# How much soak time are the ramps of a rapid thermal anneal worth?

## Question

I am setting up a rapid thermal anneal for an arsenic-doped layer. The wafer is heated from 600 °C to 1050 °C at 100 K/s, held there for 1 s, and cooled back to 600 °C at the same rate. Each ramp therefore lasts 4.5 s, which is longer than the soak itself.

For the diffusion calculation I would like to replace the whole cycle by one isothermal step at the peak temperature $T_0$, with the two ramps counted as an extra soak time

$$t_{\rm extra}=\frac{2kT_0^2}{R\,E_a},$$

where $R$ is the ramp rate, $E_a$ the activation energy of diffusion and $k$ Boltzmann's constant.

Three things puzzle me. Why does neither the starting temperature nor the duration of the ramps appear? Is this an identity or an approximation, and if it is an approximation, in which direction does it err? And does the equivalent step reproduce the dopant profile, or merely the time integral of the diffusivity? I would like to see the smallest model that can be solved in closed form, with numbers.

## Answer

Your expression is the leading term of a closed form, the small parameter being $kT_0/E_a$. It requires ramps that reach far enough down for the diffusivity at the bottom to be small compared with that at the peak. For linear ramps it is an overestimate, by an amount that can be bounded from both sides. The equivalence itself holds for the whole profile. I will derive these statements for two cells that exchange dopant, and then carry them over to the diffusion equation.

### 1. Premises and the two-cell model

Temperatures in formulas are absolute, and $R>0$ is the magnitude of the ramp rate, for heating and cooling alike. The premises are these:

- The temperature is uniform across the layer and is a prescribed function of time. Diffusion is counted from the moment the wafer leaves the starting temperature $T_s$ until it returns to it.
- The diffusivity follows the instantaneous temperature according to $D(T)=D_0\,e^{-E_a/kT}$, with constant $D_0$ and constant $E_a>0$.
- No dopant enters or leaves the layer.

Redistribution needs at least two places for the dopant to be, so take two adjacent cells, each of thickness $a$, holding $N_1$ and $N_2$ atoms per unit area. Their concentrations are $N_1/a$ and $N_2/a$, and their centres are a distance $a$ apart. Fick's law, with the gradient replaced by the difference quotient, gives a flux $D(N_1-N_2)/a^2$ from cell 1 to cell 2. The model is therefore

$$\frac{dN_1}{dt}=-\Gamma\,(N_1-N_2),\qquad \frac{dN_2}{dt}=+\Gamma\,(N_1-N_2),\qquad \Gamma=\frac{D(T(t))}{a^2}. \tag{1}$$

Adding the two equations shows that the dose $N_1+N_2$ is conserved. The remaining degree of freedom is the contrast $m=(N_1-N_2)/(N_1+N_2)$, and subtracting the equations gives $dm/dt=-2\Gamma m$. If all the dopant starts in cell 1, then $m=1$ initially and

$$m=\exp\!\left(-\frac{2B}{a^2}\right),\qquad B=\int D(T(t))\,dt. \tag{2}$$

The quantity $B$, an area, is the thermal budget. The temperature history enters the solution through this one number, so two cycles with equal $B$ leave the two cells in the same state. That justifies defining the equivalent soak time

$$t_{\rm eq}=\frac{B}{D(T_0)}=\int \frac{D(T(t))}{D(T_0)}\,dt, \tag{3}$$

in terms of which $m=e^{-2\Gamma_0t_{\rm eq}}$, with $\Gamma_0=D(T_0)/a^2$. Both $D_0$ and $a$ cancel from $t_{\rm eq}$.

The integral (3) is additive over the parts of the cycle, and it does not change when a part is run backwards in time. A heating ramp thus counts as much as its mirror image on cooling. If one ramp is worth $t_{\rm ramp}$, a symmetric cycle has

$$t_{\rm eq}=t_{\rm soak}+2\,t_{\rm ramp}. \tag{4}$$

It remains to find $t_{\rm ramp}$. Let $s\ge0$ be the time distance from the peak, counted forwards from the end of the soak for cooling and backwards from its beginning for heating.

### 2. A ramp for which your formula is an equality

The Arrhenius exponent is linear in $1/T$, so consider first a ramp on which $1/T$ is linear in time:

$$T(s)=\frac{T_0}{1+Rs/T_0}. \tag{5}$$

This reciprocal ramp has the slope $dT/ds=-R$ at $s=0$, so it is tangent to the linear ramp at the peak. Introduce the abbreviations

$$x=\frac{E_a}{kT_0},\qquad \theta=\frac{T_0}{x}=\frac{kT_0^2}{E_a},\qquad \tau=\frac{\theta}{R}=\frac{kT_0^2}{R\,E_a}. \tag{6}$$

Along the ramp (5) the exponent is $E_a/kT=x+s/\tau$, and the diffusivity is a pure exponential in time:

$$D(T(s))=D(T_0)\,e^{-s/\tau}.$$

The ramp arrives at $T_s$ when $s=U\tau$, where

$$U=\frac{E_a}{k}\left(\frac1{T_s}-\frac1{T_0}\right),\qquad e^{-U}=\frac{D(T_s)}{D(T_0)}. \tag{7}$$

Integrating $e^{-s/\tau}$ from $0$ to $U\tau$ gives the equivalent time of one reciprocal ramp,

$$t_{\rm rec}=\tau\left(1-e^{-U}\right). \tag{8}$$

During cooling the contrast of the two cells evolves as

$$m(s)=m(0)\exp\!\left[-2\Gamma_0\tau\left(1-e^{-s/\tau}\right)\right].$$

Even if the ramp is continued indefinitely, the contrast does not fall to zero. It freezes at $m(0)\,e^{-2\Gamma_0\tau}$, the value that a further time $\tau$ at the peak followed by an instantaneous quench would have produced. With two such unending ramps around the soak, the final contrast is

$$m=\exp\!\left[-2\Gamma_0\left(t_{\rm soak}+\frac{2kT_0^2}{R\,E_a}\right)\right].$$

In this model your formula is an equality, for any value of $kT_0/E_a$.

Equation (8) also answers your first question. Since $d\ln D/dT=E_a/kT^2$, the quantity $\theta$ is the inverse logarithmic slope of the diffusivity at the peak, and $\tau$ is the time needed to cross a temperature interval $\theta$ at the rate $R$. The starting temperature enters through the term $e^{-U}$, which is the ratio of the diffusivities at the two ends of the ramp. Extending the ramp downwards adds duration, but it can add no more than $\tau e^{-U}$ to the equivalent time.

### 3. The linear ramp in closed form

Now take $T(s)=T_0-Rs$, ending at $T_s$. Changing the integration variable in (3) from time to temperature gives

$$t_{\rm ramp}=\frac1R\int_{T_s}^{T_0}\exp\!\left[-\frac{E_a}{k}\left(\frac1T-\frac1{T_0}\right)\right]dT. \tag{9}$$

Use the exponent itself as the variable, $u=E_a/kT-x$. It runs from $0$ at the peak to $U$ at the bottom, and

$$T=\frac{T_0}{1+u/x},\qquad dT=-\frac{\theta\,du}{(1+u/x)^2}.$$

Equation (9) becomes

$$t_{\rm ramp}=\tau\int_0^U\frac{e^{-u}}{(1+u/x)^2}\,du. \tag{10}$$

Without the denominator this would be (8). The denominator exceeds 1 for every $u>0$, so

$$t_{\rm ramp}<t_{\rm rec}<\tau .$$

This fixes the direction of the error: your formula overestimates the worth of a linear ramp. The reason is that the reciprocal ramp slows down as it cools, its rate being $R\,(T/T_0)^2$, so it spends longer in each temperature interval below the peak than the linear ramp does.

To evaluate (10), write it as the integral to infinity minus the part beyond $U$:

$$t_{\rm ramp}=\tau\,(f-\delta),\qquad f=\int_0^\infty\frac{e^{-u}\,du}{(1+u/x)^2},\qquad \delta=\int_U^\infty\frac{e^{-u}\,du}{(1+u/x)^2}. \tag{11}$$

Both pieces are expressed by the exponential integral of order 2, defined as $E_2(z)=\int_1^\infty e^{-zw}\,w^{-2}\,dw$. The substitution $w=1+u/x$ gives $f=x\,e^xE_2(x)$. In $\delta$ the same substitution leaves the lower limit $w=T_0/T_s$, and rescaling $w$ by that limit gives $\delta=x\,e^x\,(T_s/T_0)\,E_2(xT_0/T_s)$. The closed form is

$$t_{\rm ramp}=\frac{kT_0^2}{R\,E_a}\;x\,e^{x}\left[E_2(x)-\frac{T_s}{T_0}\,E_2\!\left(\frac{xT_0}{T_s}\right)\right]. \tag{12}$$

Together with (2), (3) and (4), this solves the two-cell model for your cycle.

### 4. How far the closed form is from the leading term

The two pieces in (11) separate two effects. The factor $f$ describes the shape of the ramp and depends on $x$ alone, while $\delta$ describes its finite length.

**Finite length.** For $u>U$ the denominator exceeds its value at $u=U$, which is $(T_0/T_s)^2$. Hence

$$0<\delta<\left(\frac{T_s}{T_0}\right)^2e^{-U}. \tag{13}$$

**Upper bound on the shape factor.** For $y>0$,

$$1-2y+3y^2-\frac1{(1+y)^2}=\frac{y^3\,(4+3y)}{(1+y)^2}>0 .$$

Put $y=u/x$, multiply by $e^{-u}$ and integrate, using $\int_0^\infty u^ne^{-u}\,du=n!$. The result is $f<1-2/x+6/x^2$.

**Lower bound on the shape factor.** The function $(1+u/x)^{-2}$ is the derivative of $u/(1+u/x)$. An integration by parts, in which the boundary terms vanish, therefore gives

$$f=\int_0^\infty\frac{u\,e^{-u}}{1+u/x}\,du .$$

The weight $u\,e^{-u}$ has integral 1 and mean 2, and $1/(1+u/x)$ is strictly convex for $u\ge0$. By Jensen's inequality the average of this function exceeds its value at the mean, so $f>1/(1+2/x)$. Together,

$$\frac{x}{x+2}<f<1-\frac2x+\frac6{x^2}. \tag{14}$$

Both bounds equal $1-2/x$ up to terms of order $1/x^2$. At a fixed ratio $T_s/T_0<1$, the quantity $U=x\,(T_0/T_s-1)$ grows in proportion to $x$, so $\delta$ vanishes exponentially as $x$ increases. It follows that

$$t_{\rm ramp}=\frac{kT_0^2}{R\,E_a}\left[1-\frac{2kT_0}{E_a}+O\!\left(\frac{k^2T_0^2}{E_a^2}\right)\right]. \tag{15}$$

To leading order, one linear ramp adds the thermal budget $D(T_0)\,kT_0^2/(RE_a)$, and a symmetric pair adds the soak time $2kT_0^2/(RE_a)$ that you quoted.

The lower bound in (14) supplies a formula that includes the first correction and needs no special function. Replace $E_a$ by $E_a+2kT_0$:

$$2\,t_{\rm ramp}\approx\frac{2kT_0^2}{R\,(E_a+2kT_0)}. \tag{16}$$

### 5. Numbers for your cycle

For the dopant I assume the round model parameters $E_a=$ 4 eV and $D_0=$ 10 cm²/s, and for the cells an assumed thickness $a=$ 2 nm. The results below belong to this model dopant and are not measured properties of arsenic. Of the three parameters, the equivalent times involve $E_a$ alone.

Your temperatures are $T_0=$ 1323.15 K and $T_s=$ 873.15 K. They give the following scales.

| Quantity | Value |
|---|---|
| $kT_0$ | 0.1140 eV |
| $x=E_a/kT_0$ | 35.08 |
| $\theta=kT_0^2/E_a$ | 37.7 K |
| $\tau=\theta/R$ | 0.377 s |
| $U$ | 18.1 |
| $f$ | 0.9474 |
| $D(T_0)$ | 5.81 × 10⁻¹⁵ cm²/s |
| $\Gamma_0=D(T_0)/a^2$ | 0.145 s⁻¹ |

The finite-length term is $\delta=$ 5.9 × 10⁻⁹, below its bound (13) of 6.1 × 10⁻⁹. It is less than a millionth of $f$, so the difference between the closed form and your formula comes from the shape factor. For the two ramps together:

| Expression | Added soak time (s) |
|---|---|
| Leading term, $2\tau$ | 0.7543 |
| Upper bound, $2\tau\,(1-2/x+6/x^2)$ | 0.7150 |
| Closed form, twice (12) | 0.7146 |
| Corrected formula (16) | 0.7136 |

The leading term is too high by 5.6 %, and (16) is too low by 0.14 %. The ramps take 9.0 s on the clock and are worth 0.715 s at the peak. With the soak, $t_{\rm eq}=$ 1.71 s, and the ramps supply 41.7 % of the thermal budget.

The next table shows the state of the two cells for four ways of counting the ramps. The fraction of the dose transferred to cell 2 is $(1-m)/2$.

| Treatment of the ramps | Time at $T_0$ (s) | Contrast $m$ | Transferred (%) |
|---|---|---|---|
| Left out | 1.000 | 0.748 | 12.6 |
| Closed form (12) | 1.715 | 0.608 | 19.6 |
| Leading term | 1.754 | 0.601 | 20.0 |
| Counted at full duration | 10.000 | 0.055 | 47.3 |

The second row is the solution of the model. The leading term misses its contrast by 0.0070, whereas leaving out the ramps misses it by 0.14.

Equation (12) also locates the part of the ramp in which the budget is collected. Replacing $T_s$ by $T_0-\Delta T$ gives the contribution of the top $\Delta T$ of the ramp.

| $\Delta T$ (K) | Time spent there (s) | Share of the ramp's budget (%) |
|---|---|---|
| 25 | 0.25 | 51.0 |
| 50 | 0.50 | 76.6 |
| 100 | 1.00 | 95.1 |
| 200 | 2.00 | 99.9 |

More than nine tenths of the budget comes from the top 100 K. The table also shows why the length of the ramp is a condition of the result. A ramp starting from a plateau 25 K below the peak is worth 0.182 s, less than half of $\tau$, and for it the term $\delta$ has to be kept.

Both curves in the figure level off once the ramps span a few times $\theta$, and from there on the starting temperature hardly matters. They show the added soak time of a pair of linear ramps and of a pair of reciprocal ramps against the span $\Delta T=T_0-T_s$, for a peak at 1050 °C, $R=$ 100 K/s and $E_a=$ 4 eV. The reciprocal ramps approach your value $2\tau=$ 0.754 s, while the linear ramps settle lower by the shape factor $f$, at 0.715 s.

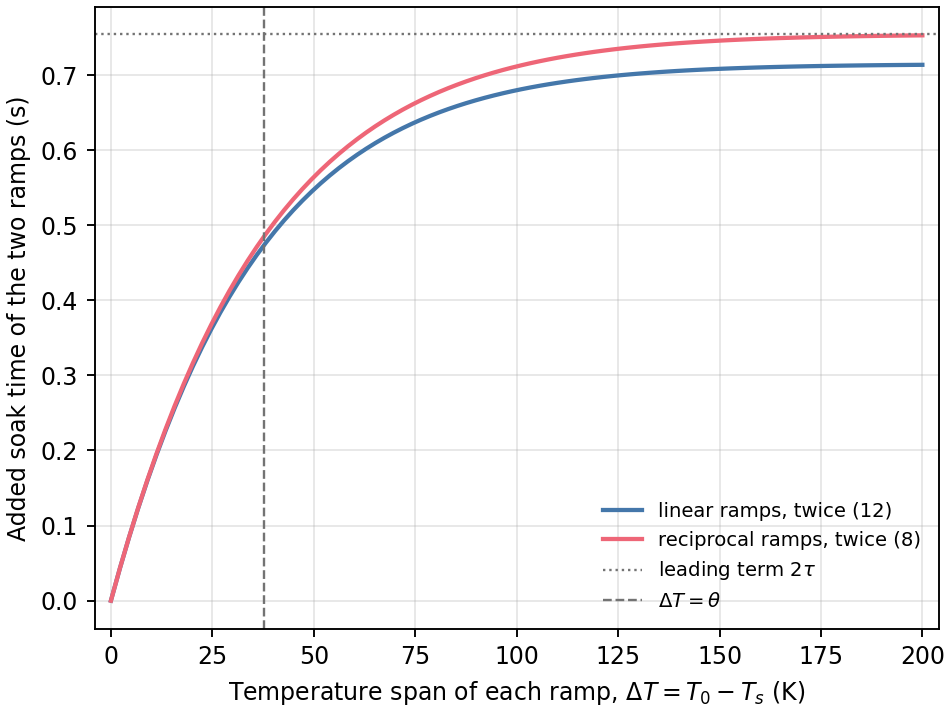

### 6. From two cells to a continuous profile

Let $C(z,t)$ be the concentration at depth $z$. Under the premises of section 1 it obeys

$$\frac{\partial C}{\partial t}=D(T(t))\,\frac{\partial^2C}{\partial z^2}.$$

Because $D>0$, the budget accumulated up to time $t$ increases strictly with $t$ and can replace it as the independent variable. With $dB=D\,dt$,

$$\frac{\partial C}{\partial B}=\frac{\partial^2C}{\partial z^2}. \tag{17}$$

The temperature has disappeared from the equation. It is also absent from the condition of zero flux at the boundaries, $\partial C/\partial z=0$. For a given initial profile, the final profile is therefore determined by the final value of $B$. This answers your third question: the isothermal step of length $t_{\rm eq}$ reproduces the concentration at every depth.

For a direct comparison with the two cells, take a continuous slab of the same total thickness $2a$. Its solution is

$$C=\sum_{n=0}^\infty c_n\cos\!\left(\frac{n\pi z}{2a}\right)\exp\!\left[-\left(\frac{n\pi}{2a}\right)^2B\right],$$

with coefficients $c_n$ fixed by the initial profile. The term $n=0$ is the conserved dose, and the term $n=1$ corresponds to the contrast. It decays with the exponent $\pi^2B/4a^2$, where the two cells have $2B/a^2$. The two-cell model thus differs from the slab in the numerical coefficient of the decay, but that coefficient cancels when a ramped cycle is matched to an isothermal one. Every mode of the slab has the same $t_{\rm eq}$ as the two cells, and (12) to (16) carry over unchanged.

For a deep wafer with a reflecting surface at $z=0$, take a half-Gaussian profile of dose $Q$ and initial width $\sigma_0$. Equation (17) is solved by

$$C=\frac{2Q}{\sqrt{2\pi\sigma^2}}\,e^{-z^2/2\sigma^2},\qquad \sigma^2=\sigma_0^2+2B .$$

For the model dopant your cycle gives $B=$ 0.996 nm². The spread $\sqrt{2B}$, which adds in quadrature to $\sigma_0$, is 1.41 nm. The leading term gives 1.43 nm, and the soak without its ramps gives 1.08 nm.

The change of variable also works for a concentration-dependent diffusivity of the product form $D(T)\,g(C)$, with a positive function $g$ that does not depend on temperature. The equation then becomes $\partial C/\partial B=\partial_z(g\,\partial_zC)$. The shape of the profile changes, but the temperature history still enters through $B$, so the equivalent soak time is the same.

### 7. Consequences for the recipe

**Unequal ramps.** By (9), the product $R\,t_{\rm ramp}=\theta\,(f-\delta)$ does not depend on the rate. For your temperatures it is 35.7 K. With different heating and cooling rates,

$$t_{\rm eq}=t_{\rm soak}+\theta\,(f-\delta)\left(\frac1{R_{\rm up}}+\frac1{R_{\rm down}}\right). \tag{18}$$

If the cooling rate is reduced to 50 K/s while the heating rate stays as it is, the ramps are worth 1.07 s. However fast the heating is then made, the cooling ramp still contributes 0.715 s.

**Meeting a target.** Suppose the design calls for the budget of 1 s at the peak. With your symmetric ramps, (4) says that the soak should be set to 0.285 s. The soak cannot be negative, so the smallest budget at this peak temperature and rate is that of a spike with no soak, $t_{\rm eq}=2t_{\rm ramp}$. The target can therefore be met at this peak temperature provided that the symmetric ramp rate is at least 71.5 K/s.

**Several activation energies.** For $T<T_0$ the integrand of (9) decreases strictly with increasing $E_a$, and so does $t_{\rm ramp}$. A second model species with an assumed activation energy of 2 eV gains 1.36 s from the same two ramps, against 0.715 s for the first. No single isothermal step at $T_0$ then reproduces the final profiles of both species, and each needs its own $t_{\rm eq}$.

### 8. Range of validity

The closed form (12) holds for a uniform temperature, a linear ramp, and a diffusivity that follows one Arrhenius law with constant prefactor and activation energy. It determines the whole profile when the temperature enters the transport equation through that common factor and no dopant crosses the boundaries. Combining (10), (11), (13) and (14) bounds the error of the leading term:

$$0<1-\frac{t_{\rm ramp}}{\tau}<\frac{2kT_0}{E_a+2kT_0}+\left(\frac{T_s}{T_0}\right)^2\frac{D(T_s)}{D(T_0)}.$$

A symmetric pair of linear ramps may thus be counted as an extra soak time $2kT_0^2/(RE_a)$ when $2kT_0\ll E_a$ and $D(T_s)\ll D(T_0)$. For the model dopant in your cycle, the middle expression is 0.0526 and its upper bound is 0.0539.